\section*{Stillinger--Weber and G5 angular terms as sums of density invariants}

A three-body term whose radial part is a product of one factor per neighbour, and whose angular part is a polynomial in the cosine, can be rewritten with quantities that are sums over single neighbours. The problems below derive this for the Stillinger--Weber angular energy and for the G5 symmetry function, and then apply it to the Stillinger--Weber model of Si in the simple cubic structure.

\textbf{Conventions.} One chemical element is present. The central atom $i$ has neighbours $j$ at distance $r_j$ in the direction of the unit vector $\mathbf n_j$. Each neighbour carries a real weight $g_j=g(r_j)$, which is zero beyond a cutoff. The cosine of the angle between two neighbours, seen from $i$, is $x_{jk}=\mathbf n_j\cdot\mathbf n_k$. A sum over $j<k$ counts each pair of different neighbours once. A sum over $j,k$ without restriction includes both orders and the terms $j=k$. The spherical harmonics $Y_{lm}$ are orthonormal on the unit sphere, and $P_l$ are the Legendre polynomials with $P_l(1)=1$.

The two angular terms are
\begin{equation}
V_i=\Lambda\varepsilon\sum_{j<k}g_jg_k\left(x_{jk}+\tfrac13\right)^2,
\qquad
G_i=2^{1-\zeta}\sum_{j<k}g_jg_k\,(1+\lambda x_{jk})^{\zeta}.
\label{eq:terms}
\end{equation}
Here $V_i$ is the Stillinger--Weber angular energy with strength $\Lambda$ and energy scale $\varepsilon$, and $G_i$ is the G5 function with $\lambda=+1$ or $-1$ and a positive integer $\zeta$. Each term has its own weight function $g$. Both are separable: the radial part is a product of one factor per neighbour, and the distance between $j$ and $k$ does not enter.

\section*{Problem 1. Two quadratic angular functions}

Expand $(x+\frac13)^2$ and $(1+\lambda x)^2$ in Legendre polynomials.

\paragraph{Solution.}
The first three polynomials are $P_0=1$, $P_1=x$ and $P_2=(3x^2-1)/2$. Solving the last one for the square gives
\begin{equation}
x^2=\tfrac13P_0+\tfrac23P_2 .
\end{equation}
Multiplying out the Stillinger--Weber function and inserting this,
\begin{equation}
\left(x+\tfrac13\right)^2=x^2+\tfrac23x+\tfrac19
=\tfrac49P_0+\tfrac23P_1+\tfrac23P_2 .
\label{eq:sw}
\end{equation}
For the second function $\lambda^2=1$, so that
\begin{equation}
(1+\lambda x)^2=1+2\lambda x+x^2
=\tfrac43P_0+2\lambda P_1+\tfrac23P_2 .
\label{eq:g2}
\end{equation}
At $x=1$ every $P_l$ equals 1, so the coefficients must add up to the value of the function there. In \eqref{eq:sw} they add up to $16/9=(4/3)^2$, and in \eqref{eq:g2} to $2+2\lambda=(1+\lambda)^2$.

\section*{Problem 2. Any positive integer $\zeta$}

Find the coefficients $c_l$ in $(1+\lambda x)^\zeta=\sum_l c_lP_l(x)$.

\paragraph{Solution.}
Take $\lambda=+1$ first. Orthogonality of the Legendre polynomials on $[-1,1]$ gives
\begin{equation}
c_l=\frac{2l+1}{2}\int_{-1}^{1}(1+x)^\zeta P_l(x)\,dx .
\end{equation}
The left side is a polynomial of degree $\zeta$, so $c_l=0$ for $l>\zeta$. For $l\le\zeta$ insert the Rodrigues formula
\begin{equation}
P_l(x)=\frac{1}{2^l\,l!}\frac{d^l}{dx^l}(x^2-1)^l
\end{equation}
and integrate by parts $l$ times. The boundary terms vanish, because each of them contains a derivative of $(x^2-1)^l$ of order below $l$, which is zero at $x=\pm1$. The sign $(-1)^l$ from the integrations turns $(x^2-1)^l$ into $(1-x^2)^l$. The $l$-th derivative of $(1+x)^\zeta$ is $\zeta!\,(1+x)^{\zeta-l}/(\zeta-l)!$, hence
\begin{equation}
\int_{-1}^{1}(1+x)^\zeta P_l\,dx
=\frac{\zeta!}{2^l\,l!\,(\zeta-l)!}\int_{-1}^{1}(1+x)^{\zeta}(1-x)^l\,dx .
\end{equation}
The remaining integral is a beta integral,
\begin{equation}
\int_{-1}^{1}(1+x)^{\zeta}(1-x)^l\,dx
=2^{\zeta+l+1}\frac{\zeta!\,l!}{(\zeta+l+1)!} .
\end{equation}
For $\lambda=-1$ replace $x$ by $-x$ and use $P_l(-x)=(-1)^lP_l(x)$. Both cases together read
\begin{equation}
c_l=2^\zeta\lambda^l a_l,\qquad
a_l=\frac{(2l+1)\,(\zeta!)^2}{(\zeta-l)!\,(\zeta+l+1)!},
\qquad 0\le l\le\zeta .
\label{eq:cl}
\end{equation}
With $\zeta=2$ this gives $4/3$, $2\lambda$ and $2/3$, in agreement with \eqref{eq:g2}. Every $a_l$ with $l\le\zeta$ is positive, so the expansion contains all orders from 0 to $\zeta$.

\section*{Problem 3. From single-neighbour sums to angles}

Define the density coefficients and their invariants by
\begin{equation}
A_{lm}=\sum_j g_j\,Y_{lm}^*(\mathbf n_j),
\qquad
p_l=\frac{4\pi}{2l+1}\sum_{m=-l}^{l}|A_{lm}|^2 .
\label{eq:pl}
\end{equation}
Express $p_l$ through the cosines $x_{jk}$.

\paragraph{Solution.}
The $A_{lm}$ are the expansion coefficients of the neighbour density $\sum_jg_j\,\delta(\mathbf n-\mathbf n_j)$ on the unit sphere. Written out, the squared modulus is a double sum:
\begin{equation}
\sum_m|A_{lm}|^2=\sum_{j,k}g_jg_k\sum_mY_{lm}^*(\mathbf n_j)Y_{lm}(\mathbf n_k).
\end{equation}
The addition theorem of spherical harmonics states
\begin{equation}
\sum_mY_{lm}^*(\mathbf n_j)Y_{lm}(\mathbf n_k)=\frac{2l+1}{4\pi}P_l(x_{jk}) .
\end{equation}
The prefactor in \eqref{eq:pl} cancels the one on the right, which leaves
\begin{equation}
p_l=\sum_{j,k}g_jg_kP_l(x_{jk}) .
\label{eq:plsum}
\end{equation}
The right side contains distances from $i$ and mutual angles. A common rotation of all neighbours changes neither, so $p_l$ is a rotational invariant.

\section*{Problem 4. The angular terms in invariants}

Write $V_i$ and $G_i$ as linear functions of the $p_l$.

\paragraph{Solution.}
Let $f(x)=\sum_lc_lP_l(x)$ be any finite Legendre sum. By \eqref{eq:plsum}, $\sum_lc_lp_l$ equals the unrestricted double sum of $g_jg_kf(x_{jk})$. This contains each pair of different neighbours twice, and also the terms $j=k$, where $x_{jj}=1$. Removing the latter and halving,
\begin{equation}
\sum_{j<k}g_jg_kf(x_{jk})
=\frac12\left[\sum_lc_lp_l-f(1)\sum_jg_j^2\right].
\label{eq:master}
\end{equation}
The subtracted sum is the self term. It depends on one distance at a time, so it has the form of a pair interaction between $i$ and $j$.

For Stillinger--Weber, \eqref{eq:sw} supplies the coefficients and $f(1)=16/9$:
\begin{equation}
V_i=\frac{\Lambda\varepsilon}{2}\left[\frac49p_0+\frac23p_1+\frac23p_2-\frac{16}{9}\sum_jg_j^2\right].
\label{eq:V}
\end{equation}
For G5, \eqref{eq:cl} supplies the coefficients and $f(1)=(1+\lambda)^\zeta$. The prefactor $2^{1-\zeta}$ cancels the powers of two:
\begin{equation}
G_i=\sum_{l=0}^{\zeta}\lambda^la_l\,p_l-\frac{1+\lambda}{2}\sum_jg_j^2 .
\end{equation}
Here $[(1+\lambda)/2]^\zeta$ has been replaced by $(1+\lambda)/2$, since both are 1 for $\lambda=+1$ and 0 for $\lambda=-1$. The self term is therefore absent for $\lambda=-1$: the function $(1-x)^\zeta$ vanishes when a neighbour is paired with itself. If $G_i$ is defined with a sum over ordered pairs $j\ne k$, the whole right side doubles.

\section*{Problem 5. The simple cubic site}

Evaluate $V_i$ for an atom of the ideal simple cubic crystal.

\paragraph{Solution.}
For $l\le2$ the invariants have a Cartesian form. Let
\begin{equation}
S=\sum_jg_j,\quad Q=\sum_jg_j^2,\quad
\mathbf v=\sum_jg_j\mathbf n_j,\quad
M_{ab}=\sum_jg_j\,n_{j,a}n_{j,b},
\end{equation}
where $a$ and $b$ label Cartesian axes. The double sum of $g_jg_kx_{jk}^2$ is $\sum_{ab}M_{ab}^2=\mathrm{Tr}\,M^2$, so \eqref{eq:plsum} becomes
\begin{equation}
p_0=S^2,\qquad p_1=|\mathbf v|^2,\qquad
p_2=\tfrac32\,\mathrm{Tr}\,M^2-\tfrac12S^2 .
\label{eq:cart}
\end{equation}
Put the axes along the cube edges. Reversing one coordinate maps each neighbour shell onto itself, which forces $\mathbf v=0$ and $M_{ab}=0$ for $a\ne b$. Exchanging two coordinates also maps each shell onto itself, so the three diagonal elements are equal. Their sum is $S$, because the $\mathbf n_j$ are unit vectors. Hence $M_{aa}=S/3$, and
\begin{equation}
p_1=0,\qquad p_2=\tfrac32\cdot3\cdot\tfrac{S^2}{9}-\tfrac12S^2=0 .
\end{equation}
Equation \eqref{eq:V} reduces to
\begin{equation}
V_i=\tfrac29\Lambda\varepsilon\,(S^2-4Q),
\label{eq:cubic}
\end{equation}
for any number of shells inside the cutoff.

\emph{One shell.} With six neighbours of weight $g_1$, $S=6g_1$ and $Q=6g_1^2$, so $V_i=\frac83\Lambda\varepsilon g_1^2$. The direct count agrees. Of the 15 pairs, 12 are perpendicular and contribute $1/9$ each, and 3 are opposite and contribute $4/9$ each, which makes $8/3$.

\emph{Two shells.} The second shell has 12 neighbours at $\sqrt2$ times the nearest distance, with weight $g_2$. Then $S=6g_1+12g_2$ and $Q=6g_1^2+12g_2^2$, and \eqref{eq:cubic} gives
\begin{equation}
V_i=\Lambda\varepsilon\left(\tfrac83g_1^2+32\,g_1g_2+\tfrac{64}{3}g_2^2\right).
\label{eq:two}
\end{equation}
The direct count of the mixed pairs finds the cosines $1/\sqrt2$, $0$ and $-1/\sqrt2$, each 24 times. Their contribution is $24\,(1+\frac39)=32$, as in \eqref{eq:two}.

\section*{Problem 6. Spacing and energy of the simple cubic model crystal}

Let $d$ be the nearest-neighbour distance and $u=d/\sigma$. For a reduced distance $s=r/\sigma$ below $a$, the weight and the pair energy of the model are
\begin{equation}
g=\exp\frac{\gamma}{s-a},\qquad
\phi=\varepsilon A\left(\frac{B}{s^4}-1\right)\exp\frac{1}{s-a},
\end{equation}
and both are zero for $s\ge a$. All parameters are assumed, rounded values for a Si-like model: $A=7.05$, $B=0.602$, $a=1.8$, $\gamma=1.2$, $\Lambda=21$, $\sigma=2.1$~\AA\ and $\varepsilon=2.17$~eV. The results below are results of this model. Find a spacing between $u=1.1$ and $u=1.27$ at which the energy per atom has a minimum, and the angular energy there.

\paragraph{Solution.}
In this interval $\sqrt2\,u<a<\sqrt3\,u$, so the first two shells lie inside the cutoff and the third lies outside. Each pair energy is shared by two atoms, and each atom is the centre of one angular term. The energy per atom is therefore
\begin{equation}
E(u)=3\,\phi(u)+6\,\phi(\sqrt2\,u)+\tfrac29\Lambda\varepsilon\,(S^2-4Q),
\end{equation}
with $g_1=g(u)$ and $g_2=g(\sqrt2\,u)$ in $S$ and $Q$. The condition $dE/du=0$ is solved numerically. It gives $u=1.247$, where the second derivative is positive, so this is a minimum. The spacing, which is also the lattice constant, is
\begin{equation}
d=u\sigma=2.62\ \text{\AA}.
\end{equation}
At this spacing the pair part is $-5.65$~eV per atom, the angular part is $1.59$~eV per atom, and the total is $-4.07$~eV per atom.

$u=d/\sigma$ is varied from 1.1 to 1.27 in the plot of the pair part, the angular part and their sum $E(u)$, with $A$, $B$, $a$, $\gamma$, $\Lambda$ and $\varepsilon$ held at the values assumed above. As the spacing grows, the pair part rises and the angular part falls. Their opposing slopes balance at the marked minimum, $u=1.247$.

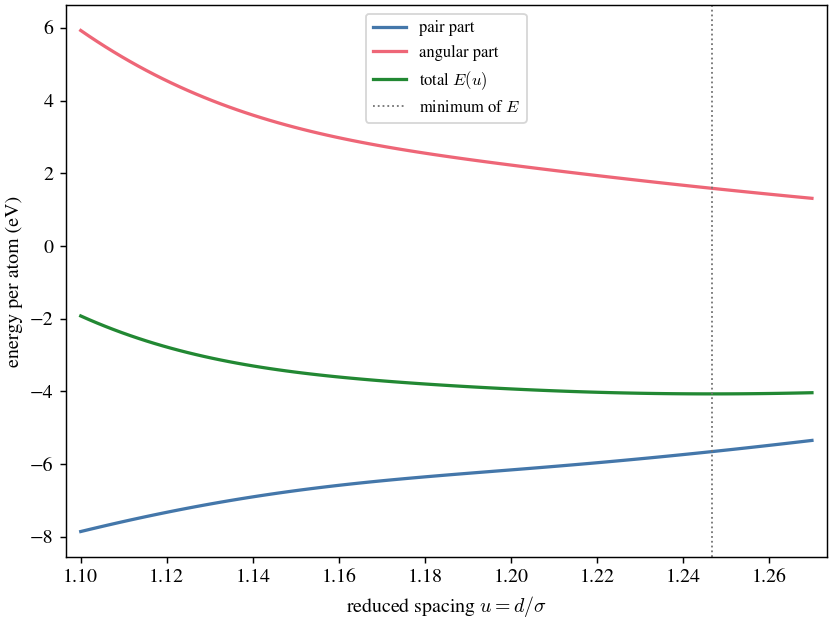

By \eqref{eq:two}, the second shell raises the angular part above its one-shell value by the relative amount
\begin{equation}
12\,\frac{g_2}{g_1}+8\left(\frac{g_2}{g_1}\right)^2=7.8 \times 10^{-13}.
\end{equation}
The angular energy of the crystal thus follows from the count of six equal neighbours, $\frac83\Lambda\varepsilon g_1^2$, to the figures printed here.

\section*{Problem 7. A missing neighbour switches on $l=1$ and $l=2$}

Remove one nearest neighbour of atom $i$ from this crystal and hold all other atoms in place. How does $V_i$ change?

\paragraph{Solution.}
Call the removed neighbour 1. Its contribution leaves each coefficient:
\begin{equation}
A'_{lm}=A_{lm}-g_1Y_{lm}^*(\mathbf n_1).
\end{equation}
In the ideal crystal $p_1=p_2=0$. Each is a sum of squared moduli with a positive factor, so every $A_{lm}$ with $l=1$ or 2 is zero. What remains is the contribution of the missing atom with reversed sign, and the addition theorem with $P_l(1)=1$ gives
\begin{equation}
p'_1=p'_2=g_1^2 .
\end{equation}
The other two quantities become $S'=S-g_1$ and $Q'=Q-g_1^2$. Inserting all four in \eqref{eq:V} and subtracting \eqref{eq:cubic},
\begin{align}
\Delta V_i&=\Lambda\varepsilon\left[\tfrac29(g_1^2-2Sg_1)+\tfrac13g_1^2+\tfrac13g_1^2+\tfrac89g_1^2\right]\nonumber\\
&=-\tfrac49\Lambda\varepsilon\,g_1\,(S-4g_1).
\label{eq:vac}
\end{align}
For one shell, $S=6g_1$ and the change is $-\frac89\Lambda\varepsilon g_1^2$. The direct count agrees: the missing atom took part in four perpendicular pairs and one opposite pair, worth $\frac49+\frac49$.

At the spacing of Problem 6 the parts of $V_i$, in eV, are:

\begin{center}
\begin{tabular}{lrr}
Part & Ideal site & One neighbour missing\\
\hline
$l=0$ & 4.764 & 3.308\\
$l=1$ & 0 & 0.198\\
$l=2$ & 0 & 0.198\\
Self term & -3.176 & -2.646\\
\hline
$V_i$ & 1.588 & 1.059
\end{tabular}
\end{center}

The change is $\Delta V_i=-0.529$~eV. At the ideal site the angular energy is the difference between the $l=0$ part and the self term. Next to the missing atom, $l=1$ and $l=2$ contribute equal positive amounts, because both coefficients in \eqref{eq:sw} are $2/3$ and both invariants equal $g_1^2$.